ULTRAVIOLET ERASE OF A FLOATING GATE

Conventions. The floating gate has potential V_F and charge Q; electrons in excess make Q negative. Electrode i is held at V_i and couples to the gate through a constant capacitance C_i > 0. Contact potentials and fixed oxide charge are set to zero, so equal potentials mean zero charge. Under light, the path to electrode i carries the current I_i = G_i (V_F − V_i), counted positive when it leaves the floating gate. The photoconductances satisfy G_i ≥ 0, and at least one is positive. In the dark no charge moves. Sums Σ run over all electrodes, with C_T = Σ C_i and G_T = Σ G_i.

PROBLEM 1. Charge and potential

Express V_F through Q and the electrode voltages. Which potential does an uncharged gate take?

Solution. Each capacitor puts the charge C_i (V_F − V_i) on the floating gate. Adding them:

Q = Σ C_i (V_F − V_i) = C_T V_F − Σ C_i V_i

V_F = (Q + Σ C_i V_i) / C_T

For Q = 0 this is the capacitance-weighted mean

V_cap = Σ C_i V_i / C_T.

Hence Q = C_T (V_F − V_cap): the charge measures the distance of V_F from V_cap.

PROBLEM 2. Rate equation

The light is on and all V_i are constant. Find the differential equation for V_F.

Solution. Charge conservation gives

dQ/dt = −Σ I_i = −Σ G_i (V_F − V_i).

With constant V_i and C_i, Problem 1 gives dQ/dt = C_T dV_F/dt. Therefore

C_T dV_F/dt = −G_T V_F + Σ G_i V_i.

Define the conductance-weighted mean

V∞ = Σ G_i V_i / G_T.

The equation becomes

dV_F/dt = −(G_T/C_T) (V_F − V∞).

The capacitances enter through their sum. The voltages enter with the conductances as weights.

PROBLEM 3. The transient

The light is switched on at t = 0 with charge Q₀ on the gate and the electrodes already at V_i. The conductances are constant. Find V_F(t) and Q(t).

Solution. Let u = V_F − V∞. Since V∞ is constant, du/dt = −u/τ with

τ = C_T / G_T.

Thus u(t) = u(0) exp(−t/τ), and

V_F(t) = V∞ + [V_F(0) − V∞] exp(−t/τ)

V_F(0) = (Q₀ + Σ C_i V_i) / C_T.

Insert this into Q = C_T (V_F − V_cap):

Q(t) = Q∞ + (Q₀ − Q∞) exp(−t/τ)

Q∞ = C_T (V∞ − V_cap).

Potential and charge share one time constant. The initial charge affects the path and leaves the end state unchanged. The time after which a fraction f of the initial distance Q₀ − Q∞ remains follows from exp(−t/τ) = f:

t_f = τ ln(1/f).

PROBLEM 4. What is stationary at the end

Show that the end state can carry current, and that V∞ minimises the electrical power P = Σ G_i (V_F − V_i)² given up in the paths at fixed V_i.

Solution. At V_F = V∞ the sum of the I_i vanishes, while the separate terms need not. For two electrodes 1 and 2,

V∞ − V₁ = G₂ (V₂ − V₁) / (G₁ + G₂)

I₁ = −G₁ G₂ (V₁ − V₂) / (G₁ + G₂) = −I₂.

For V₁ > V₂ and two positive conductances, current enters from electrode 1 and leaves at electrode 2. The gate charge is constant because inflow equals outflow.

For the power, write V_F − V_i = (V_F − V∞) + (V∞ − V_i) and square. The cross term is

2 (V_F − V∞) Σ G_i (V∞ − V_i) = 0

by the definition of V∞. So

P = G_T (V_F − V∞)² + Σ G_i (V∞ − V_i)².

The second sum does not depend on V_F, and G_T > 0. The minimum lies at V_F = V∞.

The same algebra with C_i in place of G_i shows that V_cap minimises Σ C_i (V_F − V_i)². Current balance thus selects the conductance-weighted mean, and zero charge the capacitance-weighted mean.

PROBLEM 5. A lamp of varying intensity

Let all conductances follow the lamp together: G_i(t) = s(t) G_i, with constants G_i and a dimensionless factor s(t) ≥ 0. How do the transient and the end state change?

Solution. The factor s multiplies numerator and denominator of V∞ and cancels wherever s > 0. The rate equation is

du/dt = −s(t) u/τ,

with τ computed from the constants G_i. Where s = 0 it correctly gives no change. Define the effective exposure time

θ(t) = ∫ s(t′) dt′, from 0 to t.

Then u(t) = u(0) exp(−θ/τ). Time is replaced by exposure. If θ grows without bound, the end state is the same V∞. For a constant s > 0, θ = s t, so doubling s halves the time after which a given fraction f of Q₀ − Q∞ remains, and leaves Q∞ unchanged.

PROBLEM 6. Residual charge

Write Q∞ in terms of voltage differences between electrodes.

Solution. Start from Problem 1 at V_F = V∞:

Q∞ = Σ_j C_j (V∞ − V_j).

Since Σ_i G_i = G_T,

V∞ − V_j = Σ_i G_i (V_i − V_j) / G_T.

Hence

Q∞ = (1/G_T) Σ_i Σ_j G_i C_j (V_i − V_j).

Terms with i = j vanish. Combine each pair (i, j) with (j, i); the voltage difference changes sign:

Q∞ = (1/G_T) Σ_{i<j} (G_i C_j − G_j C_i) (V_i − V_j).

A pair contributes when its voltages differ and its ratios G/C differ. Both are needed. With all electrodes at one common voltage, Q∞ = 0 for any conductances.

PROBLEM 7. Zero charge for arbitrary voltages

Find the condition on G_i and C_i under which Q∞ = 0 for every choice of electrode voltages. Then treat one fixed choice.

Solution. Collect the coefficient of each voltage in Q∞ = C_T V∞ − Σ C_i V_i:

Q∞ = Σ a_i V_i, with a_i = C_T G_i/G_T − C_i.

Necessity: set V_k to a nonzero value and all other voltages to zero. Then Q∞ = a_k V_k, so a_k must vanish. This holds for each k, which gives

G_k / C_k = G_T / C_T for every k.

All ratios G_i/C_i are equal.

Sufficiency: if G_i = r C_i for all i, then G_T = r C_T and every a_i is zero.

The condition concerns arbitrary voltages. For one fixed choice, Σ a_i V_i = 0 is enough. With two electrodes, Problem 6 leaves one term:

Q∞ = (G₁ C₂ − G₂ C₁) (V₁ − V₂) / (G₁ + G₂).

If the ratios differ, this vanishes only for V₁ = V₂. With three or more electrodes and unequal ratios, Σ a_i V_i = 0 is one linear condition on at least three voltages, so it also has solutions with unequal voltages.

PROBLEM 8. Reading the charge in the dark

The lamp is switched off, and afterwards the electrodes are moved to their read voltages. The cell has a control gate (index C) and a substrate (index S); source and drain are counted with the substrate and read at zero. The transistor turns on at a fixed floating-gate potential V_on. Find the threshold shift caused by Q.

Solution. In the dark Q stays fixed, while V_F follows the electrodes capacitively. At threshold

V_on = (Q + C_C V_T) / C_T

V_T = (C_T V_on − Q) / C_C.

Relative to the uncharged cell,

ΔV_T = −Q / C_C.

Excess electrons raise the threshold. If the floating gate carries the end-state charge Q∞ when the lamp is switched off, then with all electrodes returned to zero it sits at Q∞/C_T = V∞ − V_cap, where both means are taken at the erase voltages. The difference of the two means becomes its dark potential.

PROBLEM 9. Equal photoconductances, unequal capacitances

A model cell has the assumed capacitances C_C = 0.6 fF and C_S = 0.4 fF, and equal assumed photoconductances G_C = G_S = G = 10⁻¹⁸ A/V. It is programmed to ΔV_T = 3 V. The substrate is at zero during erase.

(a) Find V∞, τ and Q∞ in symbols, for general V_C and V_S.
(b) Compare erase at V_C = 0, +4 V and −4 V.
(c) At which of these biases does the charge pass through zero, and when?
(d) Which conductance ratio would remove the residual charge at every bias?

Solution.

(a) Equal conductances give equal weights:

V∞ = (V_C + V_S)/2

τ = (C_C + C_S)/(2G).

The end potential is midway between the electrodes, whatever the capacitances. The two-electrode result of Problem 7 becomes

Q∞ = (C_S − C_C)(V_C − V_S)/2.

With Problem 8, the residual threshold shift is

ΔV_T∞ = (1 − C_S/C_C)(V_C − V_S)/2.

Since C_S ≠ C_C, it vanishes only when both electrodes are at the same voltage.

(b) The time constant is τ = 500 s at all three biases. The programmed charge is

Q₀ = −C_C ΔV_T = −1.80 fC.

The potentials below are those under light, first at t = 0, then at the end.

V_C = 0:
V_F goes from −1.80 V to 0; Q∞ = 0; ΔV_T∞ = 0.

V_C = +4 V:
V_F goes from 0.600 V to 2 V; Q∞ = −0.400 fC; ΔV_T∞ = 0.667 V.

V_C = −4 V:
V_F goes from −4.20 V to −2 V; Q∞ = 0.400 fC; ΔV_T∞ = −0.667 V.

With the control gate positive, the cell keeps 2500 excess electrons however long the exposure. With it negative, the cell ends with the same number missing. In both cases a steady current of magnitude G·|V_C|/2 = 2.00 × 10⁻¹⁸ A flows through the floating gate from one electrode to the other.

At V_C = 0 the shift decays to the fraction f = 0.01 of its initial value, that is to 0.0300 V, after

t_f = τ ln(1/f) = 2300 s.

(c) At V_C = 0 the charge approaches zero without reaching it in finite time. At the positive bias Q₀ and Q∞ are both negative. The exponential moves monotonically between them, so Q stays negative. At the negative bias Q₀ < 0 < Q∞, and Q passes through zero. Setting Q(t₀) = 0 in Problem 3:

exp(−t₀/τ) = Q∞ / (Q∞ − Q₀)

t₀ = τ ln(1 − Q₀/Q∞) = 852 s.

Switching the lamp off at t₀ leaves an uncharged gate. Longer exposure overshoots towards the positive Q∞.

The plot below shows Q(t) under constant light for the three control-gate biases, with V_S = 0, Q₀ = −1.80 fC and τ = 500 s held fixed. All three curves start at the same charge, but only the one for V_C = −4 V crosses zero, at t₀, before it levels off at a positive residual charge. The curve for V_C = 0 approaches zero from below, and the one for V_C = +4 V levels off at a negative charge.

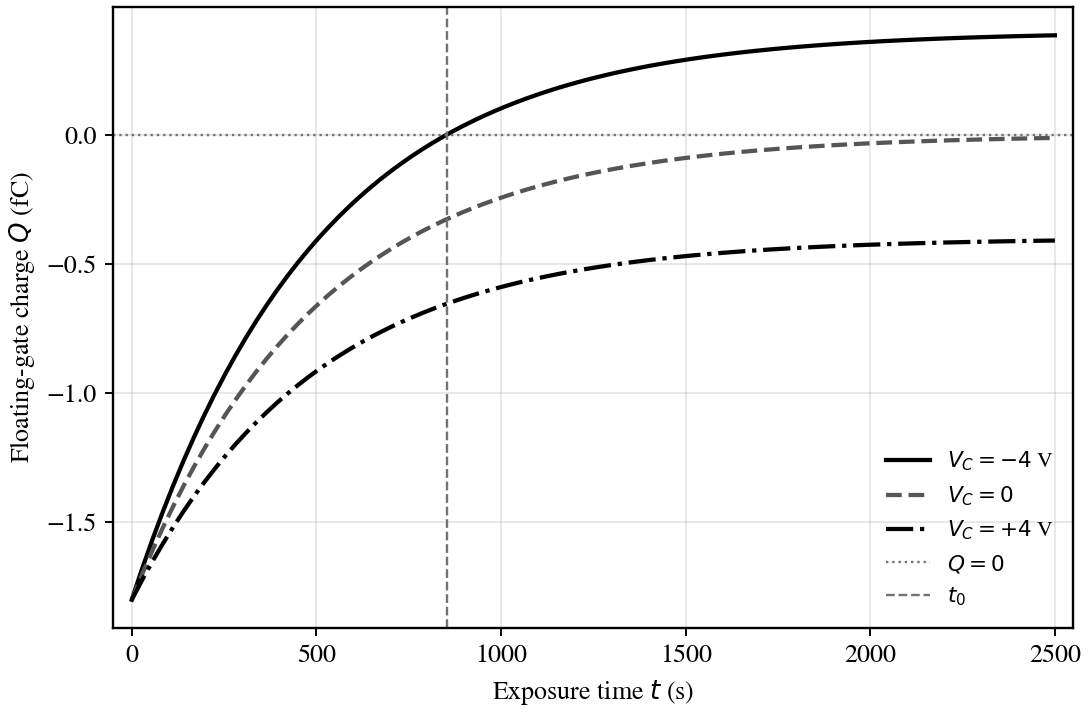

(d) Problem 7 requires G_C/C_C = G_S/C_S, so

G_C/G_S = C_C/C_S = 1.50.

The cell has G_C/G_S = 1. A stronger lamp scales both conductances together and cannot correct this ratio. With the conductances as they are, a common voltage on both electrodes makes the end state charge-free.